\section*{Optimum ion dose between incomplete removal and bare-surface sputtering}

The ion-driven atomic layer etching cycle considered here consists of a modification step, which alters the top layer of a solid, and an ion step, which removes that layer. Ions that land where the layer has already gone sputter the solid beneath it. We call an ion dose optimum when the sum of the modified material left behind and the unmodified material sputtered is least.

\subsection*{Premises and notation}

The results on this page hold under the following premises.

\begin{enumerate}
\item The surface has $N$ sites per area. Each site is the top of a column of identical formula units, called units below, and amounts of material are counted in units per area. The modification step modifies the top unit of every site and removes nothing.
\item Ions of one energy and one direction land uniformly and at random, whatever the state of a site. The dose $D$ is the number of ions per area that have landed since the ion step began. The fraction $\theta(D)$ of sites that are still modified is treated as a continuous mean value.
\item An ion landing on a modified site removes on average $Y_m$ modified units and no unmodified ones. Each such removal turns one modified site into a bare site.
\item An ion landing on a bare site removes on average $Y_b$ unmodified units and no modified ones. This uncovers further unmodified material, so the site stays bare.
\item The yields $Y_m$ and $Y_b$ are positive and do not change with dose. During the ion step no site is modified anew, nothing is redeposited, and nothing leaves without an ion impact.
\end{enumerate}

The reduced dose $x$ and the yield ratio $q$ are defined by
\begin{equation}\label{eq:reduced}
x=\frac{Y_m D}{N},\qquad q=\frac{Y_b}{Y_m}.
\end{equation}
A star marks a value at the optimum dose, and $\ln$ is the natural logarithm.

\subsection*{Problem 1. The residue}

Find the amount $R$ of modified material that remains after a dose $D$, and the mean dose at which a site is cleared.

\paragraph{Solution.}
Of the ions in a dose increment $dD$, the fraction $\theta$ lands on modified sites. These ions remove $Y_m\theta\,dD$ modified units per area from a stock of $N\theta$, so
\begin{equation}\label{eq:rate}
N\frac{d\theta}{dD}=-Y_m\theta,\qquad \theta(0)=1.
\end{equation}
Separating the variables gives $\ln\theta=-Y_mD/N$. The residue is therefore
\begin{equation}\label{eq:residue}
R=N\theta=N e^{-Y_mD/N}=Ne^{-x},
\end{equation}
which is positive at every finite dose. The fraction of sites cleared between $D$ and $D+dD$ is $-d\theta=(Y_m/N)e^{-Y_mD/N}dD$, and the mean clearing dose is
\begin{equation}\label{eq:D0}
D_0=\int_0^\infty D\,\frac{Y_m}{N}\,e^{-Y_mD/N}\,dD=\frac{N}{Y_m}.
\end{equation}
Thus $x=D/D_0$ measures the dose in mean clearing doses, and each further $D_0$ divides the residue by $e$.

\subsection*{Problem 2. The unwanted sputtering}

Find the amount $S$ of unmodified material sputtered by a dose $D$. Give its limiting forms at small and large dose.

\paragraph{Solution.}
The fraction $1-\theta$ of the ions lands on bare sites, so $dS/dD=Y_b(1-\theta)$ with $S(0)=0$. Inserting Eq.~\eqref{eq:residue} and integrating,
\begin{equation}\label{eq:sputter}
S=Y_b\int_0^D\left(1-e^{-Y_mD'/N}\right)dD'
=Y_b\left[D-\frac{N}{Y_m}\left(1-e^{-Y_mD/N}\right)\right].
\end{equation}
In reduced variables this reads
\begin{equation}\label{eq:g}
S=Nq\,g(x),\qquad g(x)=x-1+e^{-x}.
\end{equation}
The function $g$ has $g(0)=0$ and the derivative $1-e^{-x}$. It therefore falls for negative arguments, rises for positive ones, and is positive at every real argument other than zero.

For $x\to0$ the series of the exponential gives $g/x^2\to 1/2$, so the leading term of $S$ is $Y_bY_mD^2/(2N)$. The onset is quadratic because the bare area itself starts by growing linearly with dose. For $x\to\infty$ the exponential vanishes and $S$ approaches the straight line $Y_b(D-D_0)$. This is the sputtering of a surface that was bare from the start, delayed by the mean clearing dose.

\subsection*{Problem 3. A measure of the error}

An ideal cycle removes the $N$ modified units per area and nothing else. Show that there is one dose at which the total removal $M$ equals $N$, and that the cycle is not ideal at this dose. Then write the sum of residue and sputtering as a function of $x$.

\paragraph{Solution.}
The total removal is the cleared part of the layer plus the sputtered material, $M=N-R+S$. Per site it is
\begin{equation}\label{eq:removal}
m(x)=\frac{M}{N}=(1-q)\left(1-e^{-x}\right)+qx.
\end{equation}
Its derivative $e^{-x}+q(1-e^{-x})$ is positive, and $m$ rises from zero without bound. Hence $m=1$ at a single reduced dose $x_1$, which we call the balanced dose. There $R=S$, that is,
\begin{equation}\label{eq:balanced}
e^{-x_1}=q\,g(x_1).
\end{equation}
Both sides are positive. At the balanced dose some columns still carry their modified unit while others have lost unmodified units, and the two defects cancel in $M$.

To count both defects without cancellation we define the error as $\Delta=R+S$. It bounds the deviation of the removal from one layer, since $|M-N|=|S-R|\le\Delta$. From Eqs.~\eqref{eq:residue} and \eqref{eq:g}, the error per initially modified site is
\begin{equation}\label{eq:error}
\varepsilon(x)=\frac{\Delta}{N}=e^{-x}+q\,g(x)=(1+q)e^{-x}+q(x-1).
\end{equation}
It equals $1$ at zero dose, where the whole layer is residue, and $2e^{-x_1}$ at the balanced dose.

\subsection*{Problem 4. The optimum dose}

Find the dose at which $\Delta$ is least, and prove that the minimum is global. What fraction of the sites is still modified at that dose?

\paragraph{Solution.}
The rates of Problems 1 and 2 add up to
\begin{equation}\label{eq:balance}
\frac{d\Delta}{dD}=-Y_m\theta+Y_b(1-\theta).
\end{equation}
A further ion lowers the error as long as it removes, on average, more modified than unmodified material. The two rates are equal at the coverage
\begin{equation}\label{eq:thetastar}
\theta^*=\frac{Y_b}{Y_m+Y_b}=\frac{q}{1+q}.
\end{equation}
This lies between $0$ and $1$, so the falling coverage passes through it once. Setting $e^{-x^*}=\theta^*$ gives the optimum dose:
\begin{equation}\label{eq:Dstar}
x^*=\ln\left(1+\frac1q\right),\qquad
D^*=\frac{N}{Y_m}\ln\left(1+\frac{Y_m}{Y_b}\right).
\end{equation}
The derivatives of Eq.~\eqref{eq:error} are
\begin{equation}\label{eq:convex}
\frac{d\varepsilon}{dx}=q-(1+q)e^{-x},\qquad
\frac{d^2\varepsilon}{dx^2}=(1+q)e^{-x}>0.
\end{equation}
The error is strictly convex, so its stationary point is the unique global minimum. At a constant ion flux $\Gamma$ the dose is $D=\Gamma t$, and the optimum duration of the ion step is $t^*=D^*/\Gamma$.

\subsection*{Problem 5. The least error}

Find the residue, the sputtering and their sum at $D^*$. Show that a prescribed error sets an upper limit on $q$.

\paragraph{Solution.}
At the optimum $1-e^{-x^*}=1/(1+q)$, and the two parts of the error are
\begin{equation}\label{eq:parts}
\frac{R^*}{N}=\frac{q}{1+q},\qquad
\frac{S^*}{N}=q\ln\left(1+\frac1q\right)-\frac{q}{1+q}.
\end{equation}
The terms $q/(1+q)$ cancel in the sum, leaving the least error per modified site:
\begin{equation}\label{eq:least}
\varepsilon^*=q\ln\left(1+\frac1q\right)=qx^*.
\end{equation}
It is fixed by the ratio of the yields. A change of $N$, or of both yields by a common factor, rescales $D^*$ and leaves $\varepsilon^*$ unchanged.

Differentiation with respect to $q$ gives
\begin{equation}\label{eq:monotone}
\frac{d\varepsilon^*}{dq}=\ln\left(1+\frac1q\right)-\frac{1}{1+q}=g(x^*)>0.
\end{equation}
The limits of $\varepsilon^*$ are $0$ for $q\to0$ and $1$ for $q\to\infty$. For a target $\varepsilon_t$ between $0$ and $1$, the equation
\begin{equation}\label{eq:target}
q_t\ln\left(1+\frac1{q_t}\right)=\varepsilon_t
\end{equation}
therefore has one root $q_t$. If $q\le q_t$, the optimum dose meets the target. If $q>q_t$, no dose meets it.

To see the behaviour at small $q$, write $\varepsilon^*=q\ln(1/q)+q\ln(1+q)$ and use $0<\ln(1+q)<q$:
\begin{equation}\label{eq:bounds}
q\ln\frac1q<\varepsilon^*<q\ln\frac1q+q^2.
\end{equation}
The least error thus vanishes more slowly than $q$ itself. A smaller $q$ moves the optimum to a larger reduced dose, and this offsets part of the gain.

\subsection*{Problem 6. The dose window}

Let the reduced dose miss the optimum by $u=x-x^*$. Find the extra error, compare an overdose with an underdose of the same size, and find the doses for which $\varepsilon\le(1+\delta)\varepsilon^*$. The tolerance $\delta$ is positive and satisfies $(1+\delta)\varepsilon^*<1$.

\paragraph{Solution.}
Since $(1+q)e^{-x^*}=q$, Eq.~\eqref{eq:error} becomes
\begin{equation}\label{eq:excess}
\varepsilon(x^*+u)=qe^{-u}+q(x^*+u-1)=\varepsilon^*+q\,g(u).
\end{equation}
The extra error is $q\,g(u)$, with the function $g$ of Problem 2. For $0<u\le x^*$,
\begin{equation}\label{eq:asymmetry}
g(-u)-g(u)=2(\sinh u-u)>0,
\end{equation}
so an underdose costs more than an overdose by the same number of ions.

With $\varepsilon^*=qx^*$, the tolerance condition reduces to $g(u)\le\delta x^*$. The function $g$ grows monotonically and without bound on both sides of zero, so there are two edges $u_-<0<u_+$:
\begin{equation}\label{eq:window}
g(u_\pm)=\delta x^*,\qquad D_\pm=D^*+u_\pm D_0.
\end{equation}
The window is $D_-\le D\le D_+$. Its lower edge is at a positive dose, because the error at zero dose is $1$ and exceeds $(1+\delta)\varepsilon^*$. By Eq.~\eqref{eq:asymmetry}, $g(|u_-|)<g(u_-)=g(u_+)$, and hence $u_+>|u_-|$. The window reaches further above the optimum than below it.

\subsection*{Problem 7. Removal per cycle and synergy}

Define the synergy as $\Sigma=(M-M_\alpha-M_\beta)/M$. Here $M_\alpha$ is the removal by the modification step alone, and $M_\beta$ is the removal by the same ion dose acting on an unmodified surface. For $q<1$, find $m$ and $\Sigma$ at the optimum, and decide whether maximising $\Sigma$ leads to $D^*$.

\paragraph{Solution.}
Premise 1 gives $M_\alpha=0$, and premise 4 gives $M_\beta=Y_bD=Nqx$. With Eq.~\eqref{eq:removal},
\begin{equation}\label{eq:synergy}
\Sigma(x)=\frac{(1-q)(1-e^{-x})}{(1-q)(1-e^{-x})+qx}.
\end{equation}
At the optimum $M_\beta=Nqx^*=N\varepsilon^*$. The least error therefore equals the amount that the dose $D^*$ sputters from a surface that was never modified. The removal per site and the synergy are
\begin{equation}\label{eq:mstar}
m^*=\frac{1-q}{1+q}+\varepsilon^*,\qquad
\Sigma^*=1-\frac{\varepsilon^*}{m^*}.
\end{equation}
The dependence of the synergy on dose follows from
\begin{equation}\label{eq:inverse}
\frac1\Sigma=1+\frac{q}{1-q}\,\frac{x}{1-e^{-x}},\qquad
\frac{d}{dx}\,\frac{x}{1-e^{-x}}=\frac{1-(1+x)e^{-x}}{(1-e^{-x})^2}.
\end{equation}
The derivative is positive for $x>0$, because $e^x>1+x$. The synergy thus falls steadily from its limit $1-q$ at zero dose. Maximising it drives the dose to zero, where the whole layer remains, and does not lead to $D^*$.

\subsection*{Problem 8. The ion energy}

Assume that the yields depend on the ion energy $E$ through the threshold laws
\begin{equation}\label{eq:yields}
Y_m=a_m\left(\sqrt{E/E_m}-1\right),\qquad
Y_b=a_b\left(\sqrt{E/E_b}-1\right),
\end{equation}
with positive constants $a_m$ and $a_b$ and thresholds $0<E_m<E_b$. For $E>E_b$, find how $\varepsilon^*$ and $D^*$ change with energy, and find the highest energy at which a target $\varepsilon_t$ can be met.

\paragraph{Solution.}
The ratio of the two yields is
\begin{equation}\label{eq:qE}
q=q_\infty\,\frac{\sqrt E-\sqrt{E_b}}{\sqrt E-\sqrt{E_m}},\qquad
q_\infty=\frac{a_b}{a_m}\sqrt{\frac{E_m}{E_b}}.
\end{equation}
Its derivative with respect to $\sqrt E$ is $q_\infty(\sqrt{E_b}-\sqrt{E_m})/(\sqrt E-\sqrt{E_m})^2$, which is positive. So $q$ rises from zero at $E_b$ towards $q_\infty$, and by Eq.~\eqref{eq:monotone} the least error rises with it. Both factors of $D^*=D_0x^*$ fall with energy, the first because $Y_m$ rises and the second because $q$ rises. Lowering the energy towards $E_b$ therefore sends $\varepsilon^*$ to zero while $D^*$ grows without bound.

If $q_t\ge q_\infty$, the target can be met at every energy above $E_b$. If $q_t<q_\infty$, setting $q=q_t$ in Eq.~\eqref{eq:qE} gives a linear equation for $\sqrt E$, and the highest admissible energy is
\begin{equation}\label{eq:Et}
E_t=E_b\left(\frac{q_\infty-q_t\sqrt{E_m/E_b}}{q_\infty-q_t}\right)^2.
\end{equation}

\subsection*{Problem 9. A fluorocarbon/Ar$^+$ cycle on SiO$_2$ at 30 eV}

Consider a model of a cycle in which a fluorocarbon step modifies the top layer of SiO$_2$ and Ar$^+$ ions of energy $E=30$~eV remove it. One unit is an SiO$_2$ formula unit. The fluorocarbon is taken to leave together with the modified units, with no excess film to shield the surface or to modify it again, and premises 1 to 5 are taken to hold.

All of the following parameters are assumed, so the results describe this model and are not properties of the real oxide. The number density of units is $n=20$~nm$^{-3}$ and the modified depth is $d=0.5$~nm. The yields follow Eq.~\eqref{eq:yields} with $a_m=0.15$, $E_m=10$~eV, $a_b=0.05$ and $E_b=25$~eV. The ion current density is $J=1$~mA\,cm$^{-2}$.

\begin{enumerate}
\item[(a)] Find the optimum dose and the duration of the ion step.
\item[(b)] Find the least error, the depth etched per cycle and the synergy.
\item[(c)] Find the window of durations for $\delta=0.1$, and compare the optimum with half the dose, the balanced dose and twice the dose.
\item[(d)] Decide whether the target $\varepsilon_t=0.1$ can be met at this energy. If it cannot, find the highest energy at which it can.
\end{enumerate}

\paragraph{Solution.}
(a) The modified layer holds $N=nd=10$ units per nm$^2$. Equation~\eqref{eq:yields} gives $Y_m=0.110$ and $Y_b=0.00477$, so $q=0.0435$. The mean clearing dose is $D_0=91.1$~nm$^{-2}$, and Eq.~\eqref{eq:Dstar} gives
\begin{equation}\label{eq:numD}
x^*=3.18,\qquad D^*=289\ \mathrm{nm}^{-2}.
\end{equation}
Each ion carries one elementary charge $e_0$, so the flux is $\Gamma=J/e_0=62.4$~nm$^{-2}$\,s$^{-1}$. The optimum ion step lasts $t^*=4.64$~s.

(b) By Eq.~\eqref{eq:parts} the residue per site is $R^*/N=0.0417$ and the sputtering per site is $S^*/N=0.0965$. Sputtering is the larger part of their sum,
\begin{equation}\label{eq:numerr}
\varepsilon^*=q\ln\left(1+\frac1q\right)=0.1381.
\end{equation}
An amount per area divided by $n$ is a thickness, so the error corresponds to $\varepsilon^*d=0.0691$~nm. Equation~\eqref{eq:mstar} gives $m^*=1.055$, an etched depth of $m^*d=0.527$~nm per cycle, and a synergy $\Sigma^*=0.869$.

(c) The roots of Eq.~\eqref{eq:window} are $u_-=-0.704$ and $u_+=0.919$. The error stays within the tolerance for doses from 225 to 373~nm$^{-2}$, that is, for durations from 3.61 to 5.98~s. The root of Eq.~\eqref{eq:balanced} is $x_1=2.61$. Equations~\eqref{eq:residue}, \eqref{eq:g}, \eqref{eq:removal}, \eqref{eq:error} and \eqref{eq:synergy} then give the following values.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Dose & $t$ (s) & $R/N$ & $S/N$ & $\varepsilon$ & $m$ & $\Sigma$ \\
\hline
$D^*/2$ & 2.32 & 0.2041 & 0.0345 & 0.2386 & 0.830 & 0.917 \\
$x_1D_0$ & 3.81 & 0.0733 & 0.0733 & 0.1466 & 1.000 & 0.886 \\
$D^*$ & 4.64 & 0.0417 & 0.0965 & 0.1381 & 1.055 & 0.869 \\
$2D^*$ & 9.28 & 0.0017 & 0.2329 & 0.2346 & 1.231 & 0.776 \\
\hline
\end{tabular}
\end{center}

At half the optimum dose the residue is the larger part of the error, and at twice the optimum dose the sputtering is. The first row has the highest synergy of the four and the second removes one layer's worth of material, yet both have a larger error than the optimum.

The minimum of the error lies beyond the balanced dose of 238 nm$^{-2}$, where the falling residue crosses the rising sputtering. The figure shows $R/N$, $S/N$ and their sum $\varepsilon$ against the dose at $E=30$ eV, where $q=0.0435$. The error climbs more steeply below $D^*$ than above it, so the window in which it stays under the tolerance line for $\delta=0.1$ reaches further towards overdose, from 225 to 373 nm$^{-2}$.

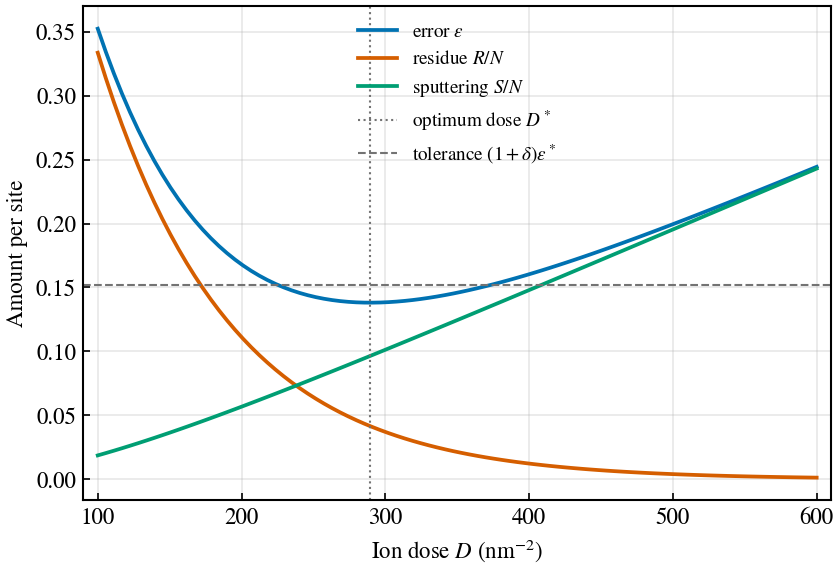

(d) Equation~\eqref{eq:target} gives $q_t=0.0277$, which is smaller than the model's $q$. No dose meets the target at 30~eV. With $q_\infty=0.211$, Eq.~\eqref{eq:Et} gives the highest admissible energy, $E_t=27.9$~eV. At that energy $Y_m=0.100$ and $Y_b=0.00278$, and the optimum dose is 360~nm$^{-2}$. At the same current density, lowering the least error of the model from 0.138 to 0.1 therefore lengthens the optimum ion step from 4.64~s to 5.77~s.